\section*{Statistical formation of mixed halogen molecules at a reactor wall}

\subsection*{Problem}

Halogen atoms of two kinds, A and B, arrive from a plasma at a reactor wall with the fluxes $G_A$ and $G_B$, counted in atoms per unit area and unit time. They recombine on the wall and return to the gas as $\mathrm{A_2}$, AB and $\mathrm{B_2}$. The wall obeys the following premises.

\begin{itemize}
\item[P1.] It carries $N$ identical sites per unit area. A site is empty, holds one atom A or holds one atom B. The fractions of sites in these states are $\theta_0$, $\theta_A$ and $\theta_B$, and they add up to one.
\item[P2.] The fluxes are positive, uniform over the wall and constant in time. Each arriving atom meets one site, chosen at random and independently of the state of that site.
\item[P3.] An atom that meets an empty site sticks with probability $s$. Otherwise it is reflected.
\item[P4.] An atom that meets an occupied site picks up the adsorbed atom with probability $p$. The molecule so formed leaves at once and the site becomes empty (an Eley--Rideal step). Otherwise the atom is reflected and the site is unchanged.
\item[P5.] The value of $s$ is the same for A and B, and the value of $p$ is the same for all four pairs of arriving and adsorbed atoms. Both are positive and independent of coverage.
\item[P6.] No other process changes the state of a site. The model contains no thermal or ion-induced desorption, no reaction between two adsorbed atoms, no etching of the wall and no adsorption of molecules or other fragments.
\end{itemize}

The formation rates $R_{A_2}$, $R_{AB}$ and $R_{B_2}$ count molecules per unit area and unit time; AB and BA are the same molecule. The total flux, the flux fractions and the total coverage are
\begin{equation}
G=G_A+G_B,\qquad x_A=\frac{G_A}{G},\qquad x_B=\frac{G_B}{G},\qquad \theta=\theta_A+\theta_B ,
\label{eq:defs}
\end{equation}
so that $x_A+x_B=1$ and $\theta_0=1-\theta$. Where both coverages are positive, the mixing quotient is defined as
\begin{equation}
Q=\frac{R_{AB}^2}{R_{A_2}R_{B_2}} .
\label{eq:Qdef}
\end{equation}

\begin{itemize}
\item[(a)] Write down the formation rates and the site balances.
\item[(b)] Find the steady coverages.
\item[(c)] Show that the steady rates stand as $G_A^2:2G_AG_B:G_B^2$ and that $Q=4$.
\item[(d)] Find the wall loss of each kind of atom and its division among the products.
\item[(e)] Show that the steady state is reached from any initial coverage, and find $Q$ on the way.
\item[(f)] Find the steady value of $Q$ when P5 is dropped.
\item[(g)] Evaluate the model for Cl and Br atoms in a metal etch fed with $\mathrm{BCl_3}$ and $\mathrm{Br_2}$, with the data stated in that part.
\end{itemize}

\subsection*{(a) Rates and site balances}

Let X and Y each stand for A or B. By P2, the flux of atoms X that meets sites in a given state is $G_X$ times the fraction of sites in that state. Multiplying this flux by the probability of an event gives the rate of the event. By P3 and P5, atoms X therefore stick at the rate $sG_X\theta_0$. By P4 and P5, arriving atoms X pick up adsorbed atoms Y at the rate
\begin{equation}
r_{XY}=p\,G_X\theta_Y ,
\label{eq:channel}
\end{equation}
where the first index names the arriving atom and the second the adsorbed one. No factor $1/2$ belongs in $r_{AA}$ or $r_{BB}$: one partner comes from the gas and the other from the adsorbed layer, so each event is counted once.

The molecules $\mathrm{A_2}$ and $\mathrm{B_2}$ have one channel each. The molecule AB has two, since A may arrive at an adsorbed B, or B at an adsorbed A. These are distinct events and their rates add:
\begin{equation}
R_{A_2}=pG_A\theta_A,\qquad
R_{AB}=p\,(G_A\theta_B+G_B\theta_A),\qquad
R_{B_2}=pG_B\theta_B .
\label{eq:rates}
\end{equation}

The number of adsorbed atoms A per unit area is $N\theta_A$. It grows by sticking. It falls by one whenever an adsorbed A is picked up by an atom of either kind, that is, at the rate $r_{AA}+r_{BA}=pG\theta_A$. By P6 there is no further term. The same reasoning holds for B, and the site balances are
\begin{equation}
\begin{aligned}
N\frac{d\theta_A}{dt}&=sG_A\theta_0-pG\theta_A ,\\
N\frac{d\theta_B}{dt}&=sG_B\theta_0-pG\theta_B .
\end{aligned}
\label{eq:balance}
\end{equation}
Each kind of atom is thus supplied in proportion to its own flux and removed in proportion to the total flux.

\subsection*{(b) Steady coverages}

Adding the two balances and using $\theta_0=1-\theta$ gives a closed equation for the total coverage:
\begin{equation}
N\frac{d\theta}{dt}=sG(1-\theta)-pG\theta=G\,[\,s-(s+p)\theta\,].
\label{eq:total}
\end{equation}
Steady values are marked by an asterisk. Since $G>0$, the bracket must vanish in the steady state, so
\begin{equation}
\theta^*=\frac{s}{s+p},\qquad \theta_0^*=\frac{p}{s+p}.
\label{eq:thetastar}
\end{equation}
The fluxes have dropped out, because filling and emptying are both proportional to $G$.

Next set each derivative in \eqref{eq:balance} to zero. The first line gives $\theta_A^*=sG_A\theta_0^*/(pG)$, and the second gives the same expression with B in place of A. By \eqref{eq:thetastar}, $s\theta_0^*/p=\theta^*$, and hence
\begin{equation}
\theta_A^*=x_A\theta^*,\qquad \theta_B^*=x_B\theta^* .
\label{eq:steady}
\end{equation}
Each step fixed one unknown through a linear equation with a nonzero coefficient, so this steady state is unique. Its adsorbed layer has the composition of the arriving flux: $\theta_A^*/\theta_B^*=G_A/G_B$.

\subsection*{(c) Ratio of the formation rates}

Introduce the abbreviation
\begin{equation}
\gamma=2p\,\theta^*=\frac{2sp}{s+p}.
\label{eq:gamma}
\end{equation}
Inserting \eqref{eq:steady} into \eqref{eq:channel} gives, for each of the four channels,
\begin{equation}
r_{XY}=pG_X\,\frac{G_Y}{G}\,\theta^*=\frac{\gamma}{2}\,\frac{G_XG_Y}{G}.
\label{eq:sym}
\end{equation}
This expression is symmetric in X and Y. The two channels that form AB therefore run at the same rate, whatever the ratio of the fluxes. The formation rates \eqref{eq:rates} become
\begin{equation}
R_{A_2}=\frac{\gamma}{2}\frac{G_A^2}{G},\qquad
R_{AB}=\gamma\,\frac{G_AG_B}{G},\qquad
R_{B_2}=\frac{\gamma}{2}\frac{G_B^2}{G}.
\label{eq:result}
\end{equation}
Dividing by the common factor $\gamma/(2G)$ gives the required ratio,
\begin{equation}
\boxed{R_{A_2}:R_{AB}:R_{B_2}=G_A^2:2G_AG_B:G_B^2 .}
\label{eq:ratio}
\end{equation}
The common factor also cancels from \eqref{eq:Qdef}, since it enters numerator and denominator to the second power. What remains is
\begin{equation}
\boxed{Q=\frac{(2G_AG_B)^2}{G_A^2\,G_B^2}=4 .}
\label{eq:four}
\end{equation}
Under P1--P6 and at steady coverage, $Q$ is independent of the fluxes, of $s$ and $p$, and of the site density.

The sum of the three rates follows from $G_A^2+2G_AG_B+G_B^2=G^2$. It is $R=\gamma G/2$, and the shares of the three products are
\begin{equation}
\frac{R_{A_2}}{R}=x_A^2,\qquad \frac{R_{AB}}{R}=2x_Ax_B,\qquad \frac{R_{B_2}}{R}=x_B^2 .
\label{eq:shares}
\end{equation}
These shares have a statistical meaning. In a pickup event the arriving partner is A with probability $x_A$, because $p$ does not distinguish the atoms. The adsorbed partner is A with probability $\theta_A^*/\theta^*=x_A$, and by P2 the two choices are independent. The number of atoms A in a molecule thus follows the binomial distribution for two trials. The 4 in \eqref{eq:four} is the square of the binomial coefficient 2, which counts the orders in which one A and one B can be drawn.

\subsection*{(d) Atom loss and its division among the products}

An arriving atom A is lost from the gas if it sticks or if it picks up a partner. The steady loss per unit area and unit time is therefore
\begin{equation}
L_A=sG_A\theta_0^*+pG_A\theta^*=\frac{2sp}{s+p}\,G_A=\gamma G_A ,
\label{eq:loss}
\end{equation}
and likewise $L_B=\gamma G_B$. This identifies $\gamma$ as the recombination coefficient, the probability that an arriving atom is not reflected. By \eqref{eq:gamma} it is the harmonic mean of $s$ and $p$.

The loss can be checked against the atoms carried off in molecules. Each $\mathrm{A_2}$ carries two atoms A and each AB carries one, so \eqref{eq:result} gives
\begin{equation}
2R_{A_2}+R_{AB}=\gamma\,\frac{G_A(G_A+G_B)}{G}=\gamma G_A=L_A .
\label{eq:conserve}
\end{equation}
Atoms are conserved, and the loss of each kind is of first order in its own flux and independent of the other flux.

The other flux does decide in which molecule a lost atom returns. For the atoms B,
\begin{equation}
\frac{R_{AB}}{L_B}=x_A,\qquad \frac{2R_{B_2}}{L_B}=x_B .
\label{eq:division}
\end{equation}
Adding atoms A at fixed $G_B$ thus leaves the loss of B unchanged, but lowers the rate of $\mathrm{B_2}$ from $\gamma G_B/2$ to $x_B\gamma G_B/2$. From \eqref{eq:result}, $R_{AB}/R_{B_2}=2G_A/G_B$, so the mixed molecule is formed faster than $\mathrm{B_2}$ when $G_A>G_B/2$. Its share of all molecules can be written as
\begin{equation}
2x_A(1-x_A)=\frac12-2\left(x_A-\frac12\right)^2 .
\label{eq:max}
\end{equation}
The largest share is $1/2$. It is reached at equal fluxes, where the rates stand as $1:2:1$.

The leading product changes from $\mathrm{B_2}$ to AB at $x_A=1/3$ and from AB to $\mathrm{A_2}$ at $x_A=2/3$, as the plot of the steady shares \eqref{eq:shares} against the flux fraction $x_A$ shows. The curves are the same for all values of $s$, $p$, $N$ and the total flux $G$. The vertical line marks $x_A=0.750$, the value for the example of part (g), where A is Cl and B is Br.

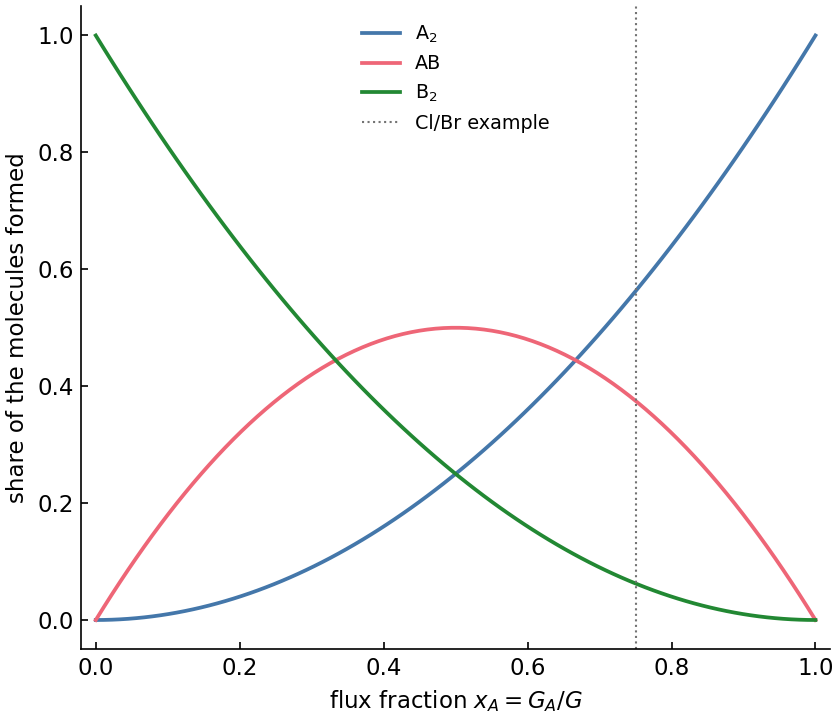

\subsection*{(e) Approach to the steady state}

Measure the departure of the layer from the composition of the flux by
\begin{equation}
\delta=x_B\theta_A-x_A\theta_B .
\label{eq:delta}
\end{equation}
Multiply the first line of \eqref{eq:balance} by $x_B$ and the second by $x_A$, and subtract. The sticking terms cancel because $x_BG_A=x_AG_B$, which leaves
\begin{equation}
N\frac{d\delta}{dt}=-pG\,\delta .
\label{eq:deltadot}
\end{equation}
Equations \eqref{eq:total} and \eqref{eq:deltadot} are linear and uncoupled, with constant coefficients. Their solutions are
\begin{equation}
\begin{aligned}
\theta(t)&=\theta^*+[\theta(0)-\theta^*]\,e^{-t/\tau_1}, & \tau_1&=\frac{N}{(s+p)G},\\
\delta(t)&=\delta(0)\,e^{-t/\tau_2}, & \tau_2&=\frac{N}{pG}.
\end{aligned}
\label{eq:relax}
\end{equation}
Solving the definitions of $\theta$ and $\delta$ for the separate coverages gives
\begin{equation}
\theta_A=x_A\theta+\delta,\qquad \theta_B=x_B\theta-\delta .
\label{eq:invert}
\end{equation}
Both exponentials decay, so every initial state tends to \eqref{eq:steady}. Since $\tau_2/\tau_1=1+s/p>1$, the composition of the layer relaxes more slowly than its total coverage.

The rates \eqref{eq:rates} hold at every instant. With the identity $(a+b)^2-4ab=(a-b)^2$, applied to $a=G_A\theta_B$ and $b=G_B\theta_A$, they give
\begin{equation}
R_{AB}^2-4R_{A_2}R_{B_2}=p^2(G_A\theta_B-G_B\theta_A)^2=p^2G^2\delta^2 .
\end{equation}
Division by $R_{A_2}R_{B_2}=p^2G^2x_Ax_B\theta_A\theta_B$ yields
\begin{equation}
Q=4+\frac{\delta^2}{x_Ax_B\,\theta_A\theta_B}.
\label{eq:Qt}
\end{equation}
Under P1--P6, therefore, $Q\ge4$, with equality if and only if $\delta=0$. An initially empty wall has $\delta(0)=0$, and so has $Q=4$ at all $t>0$, even while it fills.

Consider instead a wall that has reached its steady state under atoms B alone, and let the flux of A be switched on at $t=0$. Since \eqref{eq:thetastar} does not contain the fluxes, $\theta_A(0)=0$ and $\theta_B(0)=\theta^*$. The total coverage then stays at $\theta^*$, and $\delta(0)=-x_A\theta^*$. With $w=e^{-t/\tau_2}$, equation \eqref{eq:invert} gives $\theta_A=x_A\theta^*(1-w)$ and $\theta_B=\theta^*(x_B+x_Aw)$, and \eqref{eq:Qt} becomes
\begin{equation}
Q-4=\frac{1}{x_B}\,\frac{w}{1-w}\,\frac{w}{x_B+x_Aw}.
\label{eq:switch}
\end{equation}
Both fractions that contain $w$ increase with $w$ on $0<w<1$. The excess $Q-4$ therefore falls monotonically in time, from arbitrarily large values to zero, and passes a chosen tolerance $\varepsilon>0$ once. Setting \eqref{eq:switch} equal to $\varepsilon$ and clearing the denominators gives
\begin{equation}
(1+\varepsilon x_Ax_B)\,w^2-\varepsilon x_B(x_A-x_B)\,w-\varepsilon x_B^2=0 .
\end{equation}
Because $(x_A-x_B)^2+4x_Ax_B=1$, the discriminant is $x_B^2(\varepsilon^2+4\varepsilon)$. The product of the roots is negative, so one root is positive. That root and the corresponding settling time are
\begin{equation}
w_\varepsilon=\frac{x_B\left[\varepsilon(x_A-x_B)+\sqrt{\varepsilon^2+4\varepsilon}\right]}{2(1+\varepsilon x_Ax_B)},\qquad
t_\varepsilon=-\tau_2\ln w_\varepsilon .
\label{eq:settle}
\end{equation}

\subsection*{(f) Unequal probabilities}

Replace P5 by positive constants $s_X$ for sticking and $p_{XY}$ for the pickup of an adsorbed Y by an arriving X. The channel rates are now $r_{XY}=p_{XY}G_X\theta_Y$, and the steady balances read
\begin{equation}
\begin{aligned}
s_AG_A\theta_0&=(p_{AA}G_A+p_{BA}G_B)\,\theta_A ,\\
s_BG_B\theta_0&=(p_{AB}G_A+p_{BB}G_B)\,\theta_B .
\end{aligned}
\label{eq:general}
\end{equation}
Define two ratios of channel rates. In the first, the fluxes and coverages cancel:
\begin{equation}
\kappa=\frac{r_{AB}\,r_{BA}}{r_{AA}\,r_{BB}}=\frac{p_{AB}\,p_{BA}}{p_{AA}\,p_{BB}} .
\end{equation}
The second compares the two channels that form AB. Taking $\theta_B/\theta_A$ from the quotient of the two lines of \eqref{eq:general} gives
\begin{equation}
u=\frac{r_{AB}}{r_{BA}}=\frac{s_B\,p_{AB}}{s_A\,p_{BA}}\;\frac{p_{AA}G_A+p_{BA}G_B}{p_{AB}G_A+p_{BB}G_B}.
\end{equation}
Since $R_{AB}^2=(r_{AB}+r_{BA})^2=r_{AB}r_{BA}(1+u)^2/u$, the quotient is
\begin{equation}
Q=\kappa\,\frac{(1+u)^2}{u}=\kappa\left[4+\frac{(u-1)^2}{u}\right].
\label{eq:Qgen}
\end{equation}
Premise P5 makes $\kappa=1$ and $u=1$, which returns \eqref{eq:four}. Three other cases with unequal probabilities follow from \eqref{eq:Qgen}.

First, let the four pickup probabilities be equal and the sticking probabilities differ. Then $\kappa=1$ and $u=s_B/s_A$, so $Q=(s_A+s_B)^2/(s_As_B)$, which exceeds 4.

Second, let the sticking probabilities be equal, with pickup probability $p$ for like pairs and $p'$ for unlike pairs. At equal fluxes $u=1$, so $Q=4(p'/p)^2$, which lies below 4 if $p'<p$. Symmetry under exchange of A and B is thus not enough to give \eqref{eq:four}.

Third, let $p_{XY}=c\,s_X$ with one constant $c$ and with $s_A\neq s_B$. Then $\kappa=1$ and $u=1$, so $Q=4$, although the atoms have different probabilities. Premise P5 is therefore sufficient for $Q=4$ at steady coverage, but not necessary.

\subsection*{(g) Numerical illustration: Cl and Br atoms}

Take A as Cl and B as Br in a metal-etching plasma fed with $\mathrm{BCl_3}$ and $\mathrm{Br_2}$. The wall is a model wall that obeys P1--P6, so boron-containing fragments and feed molecules occupy no sites. The rate for $\mathrm{Br_2}$ counts molecules formed at the wall and excludes those supplied by the feed.

The gas temperature is $T=400$~K, and the atomic masses are $m_{\mathrm{Cl}}=35.45$~amu and $m_{\mathrm{Br}}=79.90$~amu. The assumed atom densities next to the wall are $n_{\mathrm{Cl}}=4 \times 10^{13}\ \mathrm{cm^{-3}}$ and $n_{\mathrm{Br}}=2 \times 10^{13}\ \mathrm{cm^{-3}}$. The assumed wall parameters are $s=0.2$, $p=0.02$ and $N=10^{15}\ \mathrm{cm^{-2}}$. All the results below belong to this model.

\paragraph{Fluxes.} Assume that the atoms moving towards the wall have the Maxwell distribution of a gas at rest with density $n$ and temperature $T$. With $v$ the velocity component towards the wall and $k_B$ the Boltzmann constant, the flux of atoms of mass $m$ is
\begin{equation}
n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=n\sqrt{\frac{k_BT}{2\pi m}} .
\label{eq:flux}
\end{equation}
For the two kinds of atom this gives
\begin{equation}
G_{\mathrm{Cl}}=4.89 \times 10^{17}\ \mathrm{cm^{-2}\,s^{-1}},\qquad
G_{\mathrm{Br}}=1.63 \times 10^{17}\ \mathrm{cm^{-2}\,s^{-1}} .
\end{equation}
The flux fractions are $x_{\mathrm{Cl}}=0.750$ and $x_{\mathrm{Br}}=0.250$. The chlorine fraction of the flux exceeds its fraction of the atom density, $0.667$, because \eqref{eq:flux} weights each density by $m^{-1/2}$.

\paragraph{Coverages.} By \eqref{eq:thetastar} the total steady coverage is $\theta^*=0.909$. By \eqref{eq:steady} it divides into $\theta_{\mathrm{Cl}}^*=0.682$ and $\theta_{\mathrm{Br}}^*=0.227$. The recombination coefficient \eqref{eq:gamma} is $\gamma=0.0364$.

\paragraph{Formation rates.} Equations \eqref{eq:result} and \eqref{eq:shares} give the following steady rates and shares.
\begin{center}
\begin{tabular}{lcc}
\hline
Molecule & Rate ($\mathrm{cm^{-2}\,s^{-1}}$) & Share (\%)\\
\hline
$\mathrm{Cl_2}$ & $6.67 \times 10^{15}$ & $56.3$\\
BrCl & $4.44 \times 10^{15}$ & $37.5$\\
$\mathrm{Br_2}$ & $7.39 \times 10^{14}$ & $6.2$\\
\hline
\end{tabular}
\end{center}
The wall removes bromine atoms at the rate $\gamma G_{\mathrm{Br}}=5.92 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}}$, which equals $2R_{\mathrm{Br_2}}+R_{\mathrm{BrCl}}$. By \eqref{eq:division}, $75.0$\,\% of these atoms return to the gas in BrCl, a molecule that is absent from the feed.

\paragraph{Settling.} The time constants \eqref{eq:relax} are $\tau_1=6.98$~ms and $\tau_2=76.7$~ms. If the wall is first brought to its steady state under bromine atoms alone and the chlorine flux is then switched on, \eqref{eq:settle} shows that $Q-4$ falls to the tolerance $\varepsilon=0.04$ after $t_\varepsilon=226$~ms. In the steady state that follows, the rates stand as
\begin{equation}
R_{\mathrm{Cl_2}}:R_{\mathrm{BrCl}}:R_{\mathrm{Br_2}}=9.02:6.01:1,\qquad
\frac{R_{\mathrm{BrCl}}^2}{R_{\mathrm{Cl_2}}R_{\mathrm{Br_2}}}=4 .
\end{equation}